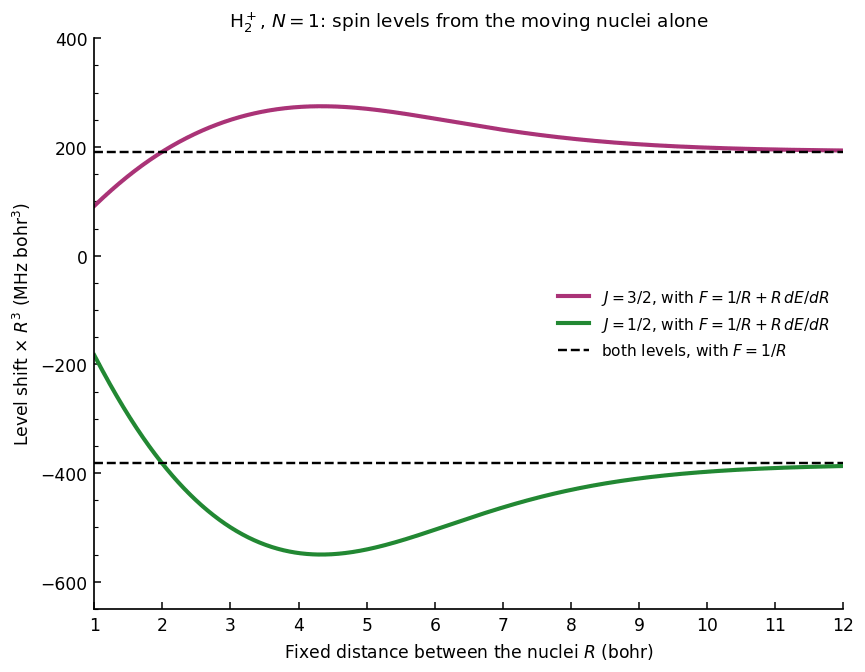

**Exercise.** The solid curves show how the magnetic field of the moving nuclei shifts the two electron-spin levels of H$_2^+$ ($1s\sigma_g$, rotational level $N=1$), calculated at fixed $R$. The smaller contribution from rotational mixing with $\pi$ states is left out. Each shift is proportional to $F/R^2$. In $F$, given in atomic units in the legend, $E(R)$ is the electronic energy plus the nuclear repulsion.

Determine the harmonic vibrational wavenumber of the molecule from the figure. Use the reduced mass $\mu=918\,m_e$ and $1$ hartree $=219\,475$ cm$^{-1}$.

**Solution.** Divide a solid curve by its own dashed line. The prefactors cancel, leaving

$$q(R)=RF=1+R^2\frac{dE}{dR}.$$

Solid and dashed lines therefore cross where $dE/dR=0$. Going outward through the crossing, $q$ rises through 1, so the slope of $E$ turns from negative to positive: this is the potential minimum, $R_e\approx2.0$ bohr.

Differentiating gives

$$q'=2R\frac{dE}{dR}+R^2\frac{d^2E}{dR^2}.$$

At $R_e$ the first term vanishes, so the force constant is $k=q'(R_e)/R_e^2$. The steepness at the crossing measures the stiffness of the bond.

For the green curve, take a chord centred on the crossing, which cancels the effect of curvature to leading order. The curve runs from about $-180$ at $R=1$ to about $-500$ at $R=3$, a slope of $-160$ per bohr. Its dashed line lies near $-380$. Thus

$$k\approx\frac{160}{380\times2.0^2}\approx0.105\ \text{hartree/bohr}^2,$$

$$\omega=\sqrt{k/\mu}\approx\sqrt{0.105/918}\approx0.0107\ \text{hartree}.$$

The wavenumber is about $2.3\times10^3$ cm$^{-1}$, with a reading uncertainty of roughly 5%.

The magenta curve provides a second reading of the same $k$: its slope and its dashed level are both half as large in magnitude. A spin shift of some tens of MHz thus carries the stiffness of a vibration near 70 THz.